Dear Anna,

If silane leaks at a constant mass rate $\dot m$ for a time $t$ into a sealed gas cabinet of free gas volume $V$, and then burns completely without heat loss, the pressure ends above its value before the leak by
\begin{equation}
\Delta p=\frac{(\gamma-1)\,\dot m\,t\,q}{V}. \label{eq:claim}
\end{equation}
Here $q$ is the heat released per mass of silane and $\gamma$ is the heat capacity ratio of the gas. The derivation below fixes the meaning of $q$, the pressure from which $\Delta p$ is counted, and the part played by the change in the amount of gas.

\textbf{Premises and conventions}

\begin{enumerate}
\item The cabinet is rigid and unventilated, and no gas leaves it. Before the leak it holds air at pressure $p_0$ and temperature $T_0$, with oxygen mole fraction $x$.
\item Silane enters from time zero until time $t$. It does not react on the way in. At time $t$ the leak is closed and the mixture is ignited. Up to that moment the walls keep the gas at $T_0$.
\item During the burn no heat crosses the walls. All the silane reacts according to
\begin{equation}
\mathrm{SiH_4(g)+2\,O_2(g)\longrightarrow SiO_2(s)+2\,H_2O(g)}. \label{eq:reaction}
\end{equation}
The water stays vapour.
\item The gases are ideal. Every part of the final gas has the same constant molar heat capacity at constant volume, $C_V=R/(\gamma-1)$, between $T_0$ and its final temperature. The volume of the solid silica and the energy needed to warm it are set to zero.
\item In the final state the gas is at rest and its pressure is uniform. Its temperature may still vary from place to place.
\end{enumerate}

The quantity $q$ is positive. It is the heat given off per mass of silane when reaction \eqref{eq:reaction} runs at constant volume, with reactants and products both at $T_0$. All pressures are absolute, and $\Delta p$ is counted from $p_0$.

\textbf{Step 1: the leak}

Let $M$ be the molar mass of silane. The amount of air at the start and the amount of silane admitted are
\begin{equation}
n_0=\frac{p_0V}{RT_0},\qquad n_F=\frac{\dot m\,t}{M}. \label{eq:amounts}
\end{equation}
The first expression is the ideal gas law, and the second is the leaked mass divided by the molar mass. At ignition the cabinet therefore holds $n_i=n_0+n_F$ moles of gas at $T_0$, and its pressure is
\begin{equation}
p_i=\frac{(n_0+n_F)RT_0}{V}=p_0+\frac{n_FRT_0}{V}. \label{eq:pi}
\end{equation}
The second term is a rise in pressure from filling alone, before anything burns.

\textbf{Step 2: the amount of gas after the burn}

Reaction \eqref{eq:reaction} removes three moles of gas for each mole of silane, namely one of silane and two of oxygen. It returns two moles of water vapour. The final amount of gas is
\begin{equation}
n_f=(n_0+n_F)-3n_F+2n_F=n_0. \label{eq:nf}
\end{equation}
The burn thus removes as many moles of gas as the leak had added. The silicon leaves the gas as solid, and two moles of water take the place of two moles of oxygen.

Complete combustion requires enough oxygen, $2n_F\le x\,n_0$. With \eqref{eq:amounts} this becomes a condition on the delay:
\begin{equation}
t\le t_{\max}=\frac{x\,p_0\,V\,M}{2RT_0\,\dot m}. \label{eq:tmax}
\end{equation}
For longer delays the premise of complete combustion cannot be met, and \eqref{eq:claim} does not apply.

\textbf{Step 3: the energy balance}

Take the entire contents of the cabinet as the system. During the burn the leak is closed, so no matter enters. The walls are rigid, so no work is done on the contents. No heat crosses the walls. The first law then gives
\begin{equation}
U_f-U_i=0. \label{eq:firstlaw}
\end{equation}
Hot burned gas expands and compresses the gas around it, but this work passes between two parts of the same system and cancels in $U$.

Internal energy is a function of state, so the difference in \eqref{eq:firstlaw} may be evaluated along any convenient path. I use two stages. First, the reaction runs to completion at $T_0$ and constant volume. By the definition of $q$, the internal energy changes by
\begin{equation}
\Delta U_1=-\dot m\,t\,q. \label{eq:stage1}
\end{equation}
The internal energy of an ideal gas mixture at fixed temperature depends on the amounts of its species and not on their pressures or on how they are distributed. Hence \eqref{eq:stage1} holds whether the silane was spread through the cabinet or gathered in a pocket.

Second, the products and the remaining air are warmed from $T_0$ to their final local temperature $T(\mathbf r)$. If $c(\mathbf r)$ is the final molar concentration of gas, this stage needs
\begin{equation}
\Delta U_2=\int_V c(\mathbf r)\,\frac{R}{\gamma-1}\,\bigl[T(\mathbf r)-T_0\bigr]\,dV. \label{eq:stage2}
\end{equation}
The ideal gas law holds locally, $c(\mathbf r)RT(\mathbf r)=p_f$, and $p_f$ is the same everywhere. The integral of $c$ over the volume is $n_f$. Both terms of \eqref{eq:stage2} can therefore be integrated without knowing the temperature field:
\begin{equation}
\Delta U_2=\frac{p_fV-n_fRT_0}{\gamma-1}. \label{eq:thermal}
\end{equation}

\textbf{Step 4: the final pressure}

Equation \eqref{eq:firstlaw} requires $\Delta U_1+\Delta U_2=0$. Inserting \eqref{eq:stage1} and \eqref{eq:thermal} and solving for the pressure gives
\begin{equation}
p_f=\frac{n_fRT_0}{V}+\frac{(\gamma-1)\,\dot m\,t\,q}{V}. \label{eq:pf}
\end{equation}
By \eqref{eq:nf}, $n_f=n_0$, so the first term equals $p_0$. Therefore
\begin{equation}
\boxed{\;\Delta p=p_f-p_0=\frac{(\gamma-1)\,\dot m\,t\,q}{V}\;} \label{eq:result}
\end{equation}
which is \eqref{eq:claim}. For silane under these premises no term for the change in the amount of gas has been dropped: the gain during the leak and the loss during the burn cancel.

The cancellation depends on the reference pressure. Counted from the pressure at ignition, the rise is
\begin{equation}
p_f-p_i=\frac{(\gamma-1)\,\dot m\,t\,q}{V}-\frac{n_FRT_0}{V}. \label{eq:fromignition}
\end{equation}
A gauge zeroed before the leak shows \eqref{eq:result}, while one zeroed at the moment of ignition shows \eqref{eq:fromignition}.

\textbf{Step 5: another fuel in place of silane}

Suppose one mole of a gaseous fuel consumes $a$ moles of oxygen and forms $b$ moles of gaseous products, with the other premises unchanged. Then $n_f=n_0+(b-a)n_F$, and \eqref{eq:pf} gives
\begin{equation}
\Delta p=\frac{\dot m\,t}{V}\left[(\gamma-1)\,q+(b-a)\frac{RT_0}{M}\right]. \label{eq:general}
\end{equation}
Here $M$ and $q$ belong to the new fuel. The short formula \eqref{eq:result} is then an approximation that requires
\begin{equation}
|b-a|\,\frac{RT_0}{M}\ll(\gamma-1)\,q .
\end{equation}
Silane has $a=b=2$, so the left-hand side vanishes.

\textbf{Step 6: which heat of combustion to insert}

If your source lists the heat $q_p$ released at constant pressure, it must be converted. At fixed $T_0$ the enthalpy $H=U+pV$ of the reacting system changes by $\Delta H=\Delta U+\Delta(pV)$. Three moles of gas become two, so for each mole of silane $\Delta(pV)=-RT_0$. With $\Delta H=-Mq_p$ and $\Delta U=-Mq$ this gives
\begin{equation}
q=q_p-\frac{RT_0}{M}. \label{eq:qp}
\end{equation}
At constant pressure the surroundings do work $RT_0$ on the shrinking gas, and this work appears as additional heat. In a rigid cabinet it is absent. The value of $q_p$ must refer to water vapour and solid silica, as in \eqref{eq:reaction}.

\textbf{What the result says about the delay}

The overpressure is proportional to the leaked mass $\dot m\,t$, so halving the delay at a given leak rate halves it. If the cabinet is to stay below a chosen overpressure $\Delta p^{*}$, ignition must come before
\begin{equation}
t^{*}=\frac{V\,\Delta p^{*}}{(\gamma-1)\,\dot m\,q},
\end{equation}
provided that $t^{*}\le t_{\max}$. If the leak rate varies in time, $\dot m\,t$ is replaced by the integral of the rate up to ignition, because the leak enters the energy balance through the total mass alone.

The temperature field has dropped out, but its average over the moles of gas follows from the pressure. Integrating $cRT=p_f$ over the volume and dividing by $n_fR=n_0R$ gives
\begin{equation}
\overline T_f=\frac{p_fV}{n_0R}=T_0\left(1+\frac{\Delta p}{p_0}\right). \label{eq:Tmean}
\end{equation}

\textbf{Numerical illustration: a leak of 5 s into an unventilated cabinet}

The cabinet starts at $p_0=100$ kPa and $T_0=300$ K, with oxygen mole fraction $x=0.21$. The mass of a silane molecule is 32.117 amu. The remaining inputs are assumed parameters of a model cabinet and a model fuel with the stoichiometry of silane:
\begin{itemize}
\item assumed free gas volume $V=1$ m$^3$;
\item assumed leak rate $\dot m=0.5$ g/s;
\item assumed heat release at constant volume $q=44$ kJ/g;
\item assumed heat capacity ratio $\gamma=1.4$.
\end{itemize}

In 5 s the leak admits 2.50 g of silane, or 0.0778 mol, into 40.1 mol of air. Equation \eqref{eq:tmax} gives $t_{\max}=270$ s. The delay is shorter than this, so the oxygen suffices.

The heat released is $\dot m\,t\,q=110$ kJ. Equation \eqref{eq:result} then gives
\begin{equation}
\Delta p=44\ \mathrm{kPa},\qquad p_f=144\ \mathrm{kPa}.
\end{equation}
Filling alone raises the pressure by 0.194 kPa before ignition, less than one hundredth of $\Delta p$. Counted from ignition, the rise is 43.81 kPa. The mean final temperature from \eqref{eq:Tmean} is 432 K.

The plot below shows $\Delta p$ from \eqref{eq:result} against the delay $t$ for the assumed leak rate, half that rate and twice that rate, with $V=1$ m$^3$, $q=44$ kJ/g and $\gamma=1.4$ held fixed. Each overpressure grows in proportion to the delay, and at twice the leak rate the same overpressure is reached in half the time.

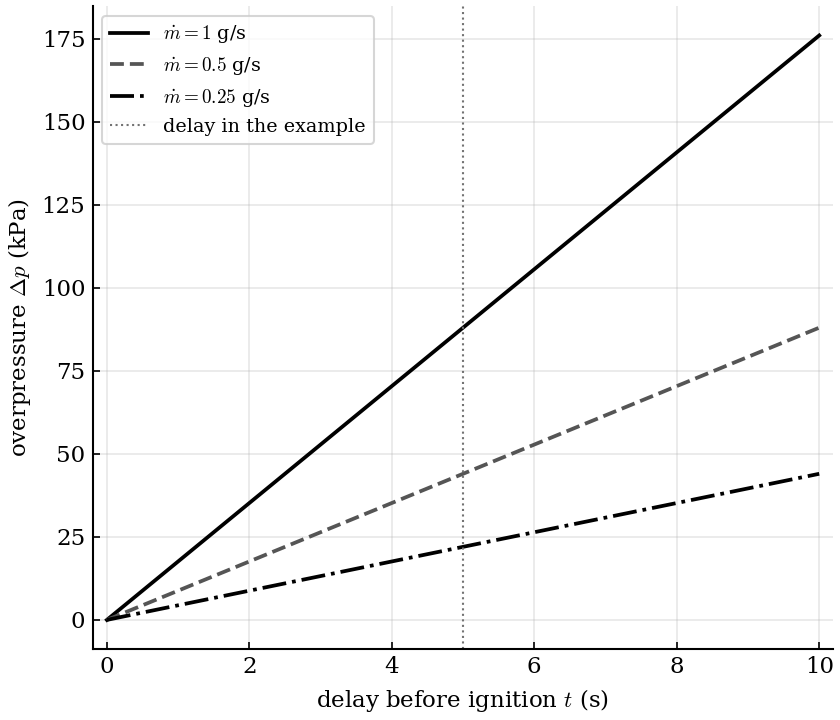

These values belong to the model with its assumed volume, leak rate, heat release and $\gamma$. For your own cabinet, replace those four inputs, check the delay against \eqref{eq:tmax}, and use \eqref{eq:result}.

With best regards,

Martin